## Breathing-Fermi-surface damping in a Rashba ferromagnet

### Problem

A ferromagnetic film of thickness $d$ carries a two-dimensional electron gas. Its magnetisation lies in the film plane along $\mathbf m=(\cos\theta,\sin\theta,0)$ and rotates uniformly. The electrons obey

$$H=\frac{\hbar^2k^2}{2m}+\Delta\,\boldsymbol\sigma\cdot\mathbf m+\lambda(\sigma_xk_y-\sigma_yk_x).$$

All parameters are assumed values of a model system:

| Quantity | Value |
|---|---|
| effective mass $m$ | 1 $m_e$ |
| half the exchange splitting $\Delta$ | 0.8 eV |
| Rashba parameter $\lambda$ | 0.01 eV nm |
| Fermi energy $E_F$, from the mean of the two band bottoms at $\lambda=0$ | 1.0 eV |
| relaxation time $\tau$ | 10 fs |
| saturation magnetisation $M_s$ | 10⁶ A/m |
| thickness $d$ | 1 nm |
| $g$-factor | 2 |

Find the intraband Gilbert damping $\alpha_\theta$ for slow in-plane rotation at zero temperature, to leading order in $\lambda$. Relate it to the sheet conductivity, assuming that the same $\tau$ relaxes the current.

### Solution

**Damping formula.** The occupations obey $\dot n_j=-(n_j-f(e_j))/\tau$. The spectrum depends on $\theta$ through the angle between $\mathbf k$ and $\mathbf m$, so the density of states and the chemical potential stay constant. When $\theta$ changes little during $\tau$,

$$n_j\simeq f(e_j)-\tau f'(e_j)\frac{\partial e_j}{\partial\theta}\dot\theta .$$

The torque per area is $-\sum_j n_j\,\partial e_j/\partial\theta$, with the sum taken per area. Its part proportional to $\dot\theta$ is $-\tau S\dot\theta$, where

$$S=\sum_j\left(-f'(e_j)\right)\left(\frac{\partial e_j}{\partial\theta}\right)^2 .$$

In the convention $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}$, with $\gamma=g\mu_B/\hbar>0$, damping acts as a field $-(\alpha/\gamma)\dot{\mathbf m}$. Its torque per area is $-(\alpha M_sd/\gamma)\dot\theta$. Equating the two torques gives

$$\alpha_\theta=\frac{\gamma\tau}{M_sd}\,S .$$

**Band sum.** To first order in $\lambda$, the bands $s=\pm1$ are

$$e_s=\frac{\hbar^2k^2}{2m}+s\Delta+s\lambda(k_y\cos\theta-k_x\sin\theta),$$

$$\frac{\partial e_s}{\partial\theta}=-s\lambda(k_x\cos\theta+k_y\sin\theta).$$

The expansion parameter $\lambda k/\Delta$ is largest on the outer Fermi circle, where it equals 0.0859. Since $E_F>\Delta$, both bands are occupied, with $k_s^2=2m(E_F-s\Delta)/\hbar^2$. Each band has $m/(2\pi\hbar^2)$ states per area and energy, and the angular average of the squared derivative is $\lambda^2k_s^2/2$. Hence

$$S=\frac{m\lambda^2}{4\pi\hbar^2}\left(k_+^2+k_-^2\right)=\frac{m^2\lambda^2E_F}{\pi\hbar^4}.$$

The exchange energy cancels from the sum.

How can $S$ be independent of $\Delta$ when the size of each Fermi circle is not? The plot shows the leading-order contributions of the two bands and their sum against $\Delta$, with $E_F=$ 1.0 eV, $\lambda=$ 0.01 eV nm and $m=$ 1 $m_e$ held fixed. The outer circle gains exactly what the inner one loses, so the sum stays level even as the inner contribution falls to zero at $\Delta=E_F$.

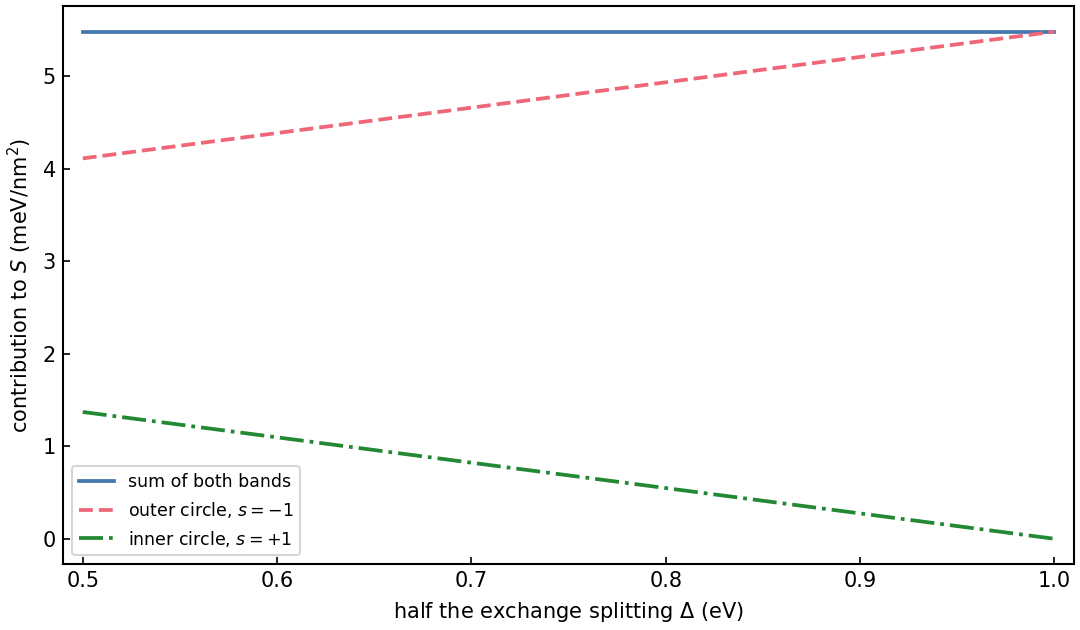

**Numbers.**

- $S=$ 0.00548 eV/nm² $=$ 8.78 × 10⁻⁴ J/m²
- $\gamma=$ 1.76 × 10¹¹ s⁻¹ T⁻¹
- $M_sd=$ 0.00100 A
- $\gamma\tau/(M_sd)=$ 1.76 m²/J, because 1 T A = 1 J/m²

The units of the last factor and of $S$ cancel:

$$\alpha_\theta=\frac{\gamma\tau}{M_sd}\,\frac{m^2\lambda^2E_F}{\pi\hbar^4}=0.00154.$$

**Conductivity.** To leading order $v_x=\hbar k_x/m$, and the Boltzmann sheet conductivity is

$$\sigma_\square=e^2\tau\sum_j(-f'(e_j))v_x^2=\frac{e^2\tau E_F}{\pi\hbar^2}=0.00118\ \text{A/V}.$$

At $\theta=0$, $(\partial e_s/\partial\theta)^2=(m\lambda/\hbar)^2v_x^2$, so

$$\alpha_\theta=\frac{\gamma m^2\lambda^2}{e^2\hbar^2M_sd}\,\sigma_\square .$$

Both quantities are proportional to $\tau$: doubling it at fixed band parameters doubles the damping and the conductivity.